# Quantum correction factors for classical correlation functions

A quantum correction factor $Q$ converts a classical spectrum $S_{\rm cl}$ into an estimate $QS_{\rm cl}$ of the quantum spectrum $S$. The problems below construct three such factors, establish what each assumes, and apply them to the infrared spectrum of a model gate oxide.

**Conventions.** A system with Hamiltonian $H$ and discrete levels $E_n$ is in canonical equilibrium, with $\beta=1/k_BT$ and populations $P_n=e^{-\beta E_n}/Z$, where $Z$ is the partition function. For a Hermitian operator $A$ with zero mean and $A(t)=e^{iHt/\hbar}Ae^{-iHt/\hbar}$,

$$C(t)=\langle A(t)A(0)\rangle,\qquad S(\omega)=\int_{-\infty}^{\infty}e^{i\omega t}C(t)\,dt,\qquad x=\beta\hbar\omega .$$

The functions $C_{\rm cl}$ and $S_{\rm cl}$ are defined in the same way from classical trajectories with canonical initial conditions. Coordinates $q_k$ are mass-weighted, with conjugate momenta $p_k$. Units are SI.

## Problem 1. Detailed balance

Relate $S(-\omega)$ to $S(\omega)$, and do the same for $S_{\rm cl}$.

**Solution.** Insert a complete set of eigenstates and write $\omega_{mn}=(E_m-E_n)/\hbar$:

$$C(t)=\sum_{n,m}P_n|A_{nm}|^2e^{-i\omega_{mn}t},\qquad S(\omega)=2\pi\sum_{n,m}P_n|A_{nm}|^2\delta(\omega-\omega_{mn}).\tag{1}$$

In $S(-\omega)$, exchange the labels $n$ and $m$. This restores the delta function of (1) and replaces $P_n$ by $P_m=P_ne^{-\beta\hbar\omega_{mn}}$, so

$$S(-\omega)=e^{-x}S(\omega).\tag{2}$$

Classical variables commute, and stationarity gives $\langle A(t)A(0)\rangle=\langle A(0)A(-t)\rangle$. Hence $C_{\rm cl}$ and $S_{\rm cl}$ are even, and $S_{\rm cl}$ violates (2) at every nonzero frequency where it has weight.

## Problem 2. Factors that restore detailed balance

Find the smooth functions $Q(x)$ with $Q(0)=1$ for which $QS_{\rm cl}$ obeys (2) for any even $S_{\rm cl}$. Show that the symmetrised, harmonic and midpoint factors

$$Q_s=\frac{2}{1+e^{-x}},\qquad Q_h=\frac{x}{1-e^{-x}},\qquad Q_m=e^{x/2}$$

are among them, and compare their expansions.

**Solution.** Since $S_{\rm cl}$ is even, (2) requires $Q(-x)=e^{-x}Q(x)$. This says that $g(x)=e^{-x/2}Q(x)$ is even. With $g=1+g_2x^2+O(x^4)$,

$$Q=e^{x/2}g(x)=1+\frac x2+\left(\frac18+g_2\right)x^2+O(x^3).$$

Detailed balance thus fixes the first-order term and leaves the second-order term free. Each of the three factors has an even $g$:

| Factor | $g(x)$ | $g_2$ | Coefficient of $x^2$ in $Q$ |
|---|---|---|---|
| $Q_s$ | $1/\cosh(x/2)$ | $-1/8$ | $0$ |
| $Q_h$ | $(x/2)/\sinh(x/2)$ | $-1/24$ | $1/12$ |
| $Q_m$ | $1$ | $0$ | $1/8$ |

Comparing power series term by term gives $1<\sinh u/u<\cosh u$ for real $u\neq0$. Therefore

$$Q_s<Q_h<Q_m\quad(x\ne0),\qquad \frac{Q_m}{Q_s}=\cosh\frac x2 .\tag{3}$$

## Problem 3. What each factor assumes

For each factor, find the quantum correlation function whose spectrum is $S/Q$.

**Solution.** By (1), the shift $t\to t-i\hbar\lambda$ with $0\le\lambda\le\beta$ multiplies each term of $C$ by $e^{-\lambda\hbar\omega_{mn}}$. The spectrum of $C(t-i\hbar\lambda)$ is therefore $e^{-\lambda\hbar\omega}S(\omega)$. At $\lambda=\beta$, equation (2) gives $C(t-i\hbar\beta)=C(-t)$.

- The average of the two end points of the $\lambda$ interval is the symmetrised function $\tfrac12[C(t)+C(-t)]$. Its spectrum is $\tfrac12(1+e^{-x})S=S/Q_s$.
- The midpoint value $C(t-i\hbar\beta/2)$ has the spectrum $e^{-x/2}S=S/Q_m$.
- The average over the whole interval is the Kubo transform $K(t)$, with spectrum $S_K$:

$$K(t)=\frac1\beta\int_0^\beta C(t-i\hbar\lambda)\,d\lambda,\qquad S_K=\frac{1-e^{-x}}{x}\,S=\frac{S}{Q_h}.$$

Choosing a factor amounts to identifying $C_{\rm cl}$ with one of these three even functions. In particular, $S=Q_hS_{\rm cl}$ is the statement $S_{\rm cl}=S_K$.

## Problem 4. Operators linear in harmonic coordinates

Take $H=\tfrac12\sum_k(p_k^2+\omega_k^2q_k^2)$ with all $\omega_k>0$, and $A=\sum_k z_kq_k$ with real constants $z_k$. Compare $S$ with $S_{\rm cl}$.

**Solution.** Different modes are uncorrelated. Classically, equipartition gives $\langle q_k(t)q_k(0)\rangle=\cos(\omega_kt)/\beta\omega_k^2$, so

$$S_{\rm cl}=\sum_k\frac{\pi z_k^2}{\beta\omega_k^2}\left[\delta(\omega-\omega_k)+\delta(\omega+\omega_k)\right].\tag{4}$$

In terms of ladder operators, $q_k(t)=\sqrt{\hbar/2\omega_k}\,(a_ke^{-i\omega_kt}+a_k^\dagger e^{i\omega_kt})$. The mean occupation is $N_k=1/(e^{x_k}-1)$ with $x_k=\beta\hbar\omega_k$, and

$$S=\sum_k\frac{\pi\hbar z_k^2}{\omega_k}\left[(N_k+1)\,\delta(\omega-\omega_k)+N_k\,\delta(\omega+\omega_k)\right].$$

The ratio of quantum to classical weight is $x_k(N_k+1)=Q_h(x_k)$ at $+\omega_k$ and $x_kN_k=Q_h(-x_k)$ at $-\omega_k$. Under these premises

$$S=Q_hS_{\rm cl},\qquad S_{\rm cl}=S_K$$

hold exactly, at every temperature.

## Problem 5. An operator that is not linear

For a single harmonic mode of frequency $\omega_0$, take $A=q^2-\langle q^2\rangle$. Find the ratio of quantum to classical weight for the overtone at $\omega=2\omega_0$.

**Solution.** We need the coefficient of $e^{-2i\omega_0t}$ in each correlation function. With mean occupation $N$, the thermal average of $(n+1)(n+2)$ gives $\langle a^2a^{\dagger2}\rangle=2(N+1)^2$. The quantum coefficient is then $\hbar^2(N+1)^2/2\omega_0^2$.

A classical trajectory of energy $E$ and phase $\varphi$ has

$$q^2=\frac{E}{\omega_0^2}\left[1+\cos(2\omega_0t+2\varphi)\right].$$

Averaging over $\varphi$ and using $\langle E^2\rangle=2/\beta^2$ gives the coefficient $\langle E^2\rangle/4\omega_0^4=1/(2\beta^2\omega_0^4)$. With $x=2\beta\hbar\omega_0$, the ratio of the two coefficients is

$$Q_{\rm ov}=\left[Q_h(x/2)\right]^2=Q_h(x)\,\frac x4\coth\frac x4 .\tag{5}$$

This exceeds $Q_h(x)$ because $u\coth u>1$ for $u>0$. A fundamental and an overtone at the same frequency need different factors, so no single function $Q(x)$ is correct for all operators, even in a harmonic system.

## Problem 6. Infrared absorption

An isotropic, nonmagnetic sample of volume $V$ has the dipole component $M$ along a weak field $\mathcal E\cos\omega t$, with $\omega>0$. Take this field to be the macroscopic field in the sample, and let it couple as $-M\mathcal E\cos\omega t$. With $A=M-\langle M\rangle$, express the absorption through $S_{\rm cl}$ and $Q$.

**Solution.** By the golden rule and (1), quanta are absorbed at the rate $\mathcal E^2S(\omega)/4\hbar^2$ and emitted by stimulation at the rate $\mathcal E^2S(-\omega)/4\hbar^2$. Using (2), the net absorbed power is

$$W=\frac{\omega\mathcal E^2}{4\hbar}(1-e^{-x})S(\omega).$$

Macroscopically, $W=\tfrac12\varepsilon_0\varepsilon''\omega\mathcal E^2V$, where $\varepsilon''$ is the imaginary part of the relative permittivity. The intensity absorption coefficient $\alpha$ and the refractive index $n_r$ obey $n_r\alpha=\omega\varepsilon''/c$. Hence

$$n_r\alpha=\frac{\omega(1-e^{-x})}{2\hbar\varepsilon_0cV}\,S(\omega).\tag{6}$$

Replacing $S$ by $QS_{\rm cl}$ gives the estimate

$$n_r\alpha=\frac{\beta\omega^2S_{\rm cl}(\omega)}{2\varepsilon_0cV}\,R(x),\qquad R=\frac{Q}{Q_h},\tag{7}$$

with

$$R_s=\frac{\tanh(x/2)}{x/2},\qquad R_h=1,\qquad R_m=\frac{\sinh(x/2)}{x/2}.$$

With the harmonic factor, $\hbar$ cancels, and (7) coincides with the classical limit of (6).

## Problem 7. The total absorption

Let $H=\tfrac12\sum_kp_k^2+U(q)$, with a smooth confining potential $U$ that may be anharmonic, and let $M=\sum_kz_kq_k$. Which of the three factors reproduces the quantum value of $\int_0^\infty n_r\alpha\,d\omega$?

**Solution.** The canonical commutators give $[M,[H,M]]=\hbar^2\sum_kz_k^2$. The expectation value of the left side in state $n$ is $2\sum_m(E_m-E_n)|M_{nm}|^2$. With (1) and (2),

$$\int_0^\infty\omega(1-e^{-x})S\,d\omega=\int_{-\infty}^\infty\omega S\,d\omega=\pi\hbar\sum_kz_k^2 .$$

Equation (6) then yields

$$\int_0^\infty n_r\alpha\,d\omega=\frac{\pi}{2\varepsilon_0cV}\sum_kz_k^2 .\tag{8}$$

Classically $\dot M=\sum_kz_kp_k$, and equipartition gives

$$\int_0^\infty\omega^2S_{\rm cl}\,d\omega=\pi\langle\dot M^2\rangle=\frac\pi\beta\sum_kz_k^2 .$$

Inserted in (7) with $R=1$, this reproduces (8). The harmonic factor therefore gives the correct total for a linear dipole in any such potential. By (3), $R_s<1<R_m$ at every positive frequency, so $Q_s$ gives too little and $Q_m$ too much.

## Problem 8. A model gate oxide at 300 K

Model an isotropic gate oxide by three infrared-active harmonic bands and a linear dipole. The assumed wavenumbers $\tilde\nu_k=\omega_k/2\pi c$ are 400, 1000 and 3600 cm⁻¹. The assumed strengths $\Delta\varepsilon_k=z_k^2/\varepsilon_0V\omega_k^2$ are 1, 0.5 and 0.001, in the same order. Classical dynamics at 300 K gives the spectrum (4). All results below belong to this model.

(a) Up to what wavenumber do the three factors agree within a ratio of 1.1?

(b) Find the band areas $I_k=\int n_r\alpha\,d\tilde\nu$ with each factor.

(c) Add to the dipole a term proportional to $q_2^2-\langle q_2^2\rangle$. How does the harmonic factor perform for the resulting overtone?

**Solution.** (a) The thermal wavenumber $k_BT/hc$ is 209 cm⁻¹. By (3), the largest ratio between the factors is $\cosh(x/2)$. It reaches 1.1 at $x$ = 0.887, or 185 cm⁻¹. All three bands lie above this wavenumber.

(b) Inserting (4) into (7), band $k$ contributes $\pi\Delta\varepsilon_k\omega_k^2R(x_k)/2c$ to the integral over $\omega$. Dividing by $2\pi c$ converts this to an integral over wavenumber:

$$I_k=\pi^2\,\Delta\varepsilon_k\,\tilde\nu_k^2\,R(x_k).$$

| Quantity | Band 1 | Band 2 | Band 3 |
|---|---|---|---|
| $\tilde\nu_k$ (cm⁻¹) | 400 | 1000 | 3600 |
| $x_k$ | 1.92 | 4.80 | 17.3 |
| $R_s$ | 0.776 | 0.410 | 0.116 |
| $R_m$ | 1.16 | 2.27 | 325 |
| $I_k$ with $Q_s$ (cm⁻²) | 1.22 × 10⁶ | 2.02 × 10⁶ | 1.48 × 10⁴ |
| $I_k$ with $Q_h$ (cm⁻²) | 1.58 × 10⁶ | 4.93 × 10⁶ | 1.28 × 10⁵ |
| $I_k$ with $Q_m$ (cm⁻²) | 1.83 × 10⁶ | 1.12 × 10⁷ | 4.16 × 10⁷ |

The model meets the premises of Problem 4, so the row for $Q_h$ is its quantum result. The symmetrised factor gives 0.491 times the total required by (8), and the midpoint factor gives 8.23 times that total. The midpoint factor also changes the order of the intensities: band 3, the weakest in the quantum spectrum, becomes the strongest.

Inserting (4) into (7) makes each band area its quantum value times $R(x_k)$, and the figure shows $R$ against wavenumber for the three factors at 300 K, with the bands marked. The curves agree within a ratio of 1.1 up to 185 cm⁻¹ and then separate, $R_s$ falling as $2/x$ and $R_m$ growing as $e^{x/2}/x$ at large $x$. At band 3 the symmetrised factor gives only 0.116 times the quantum area, while the midpoint factor gives 325 times that area.

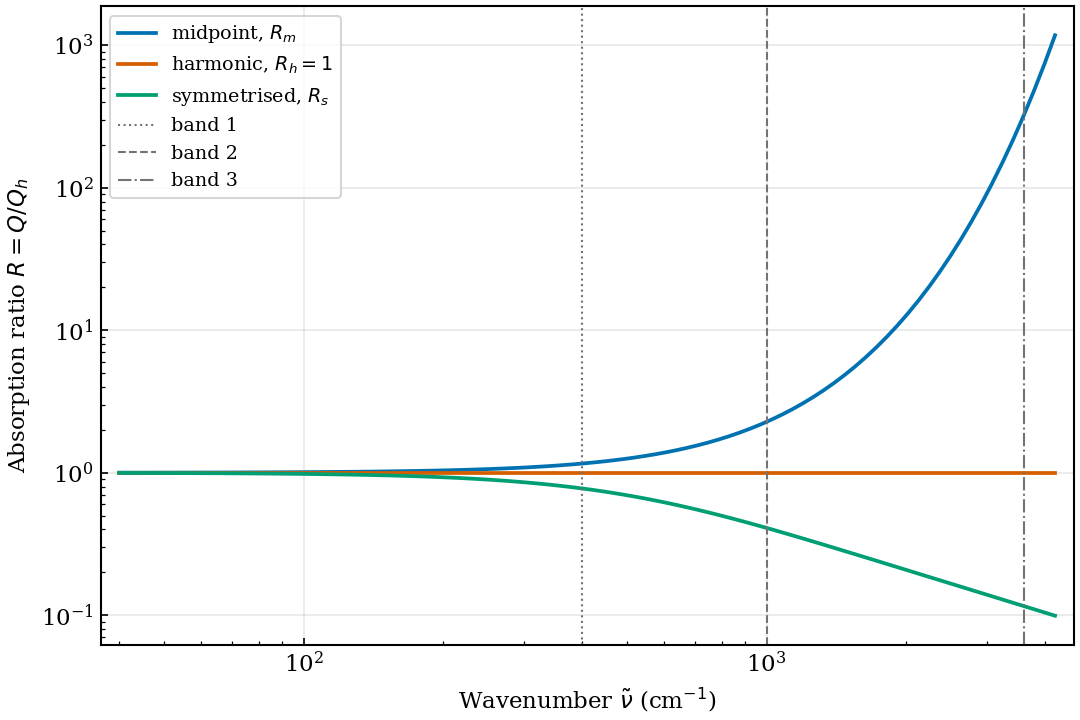

(c) The cross correlations between the linear and quadratic terms vanish because they are odd in the coordinates, so the three fundamentals keep their areas. The overtone lies at 2000 cm⁻¹, where $x$ = 9.59. By (5), its quantum area exceeds the area obtained with $Q_h$ by the factor $(x/4)\coth(x/4)$ = 2.44. In this model, the quantum absorption spectrum follows from the classical dipole spectrum by applying $Q_h$ to the three fundamentals and $Q_{\rm ov}$ to the overtone.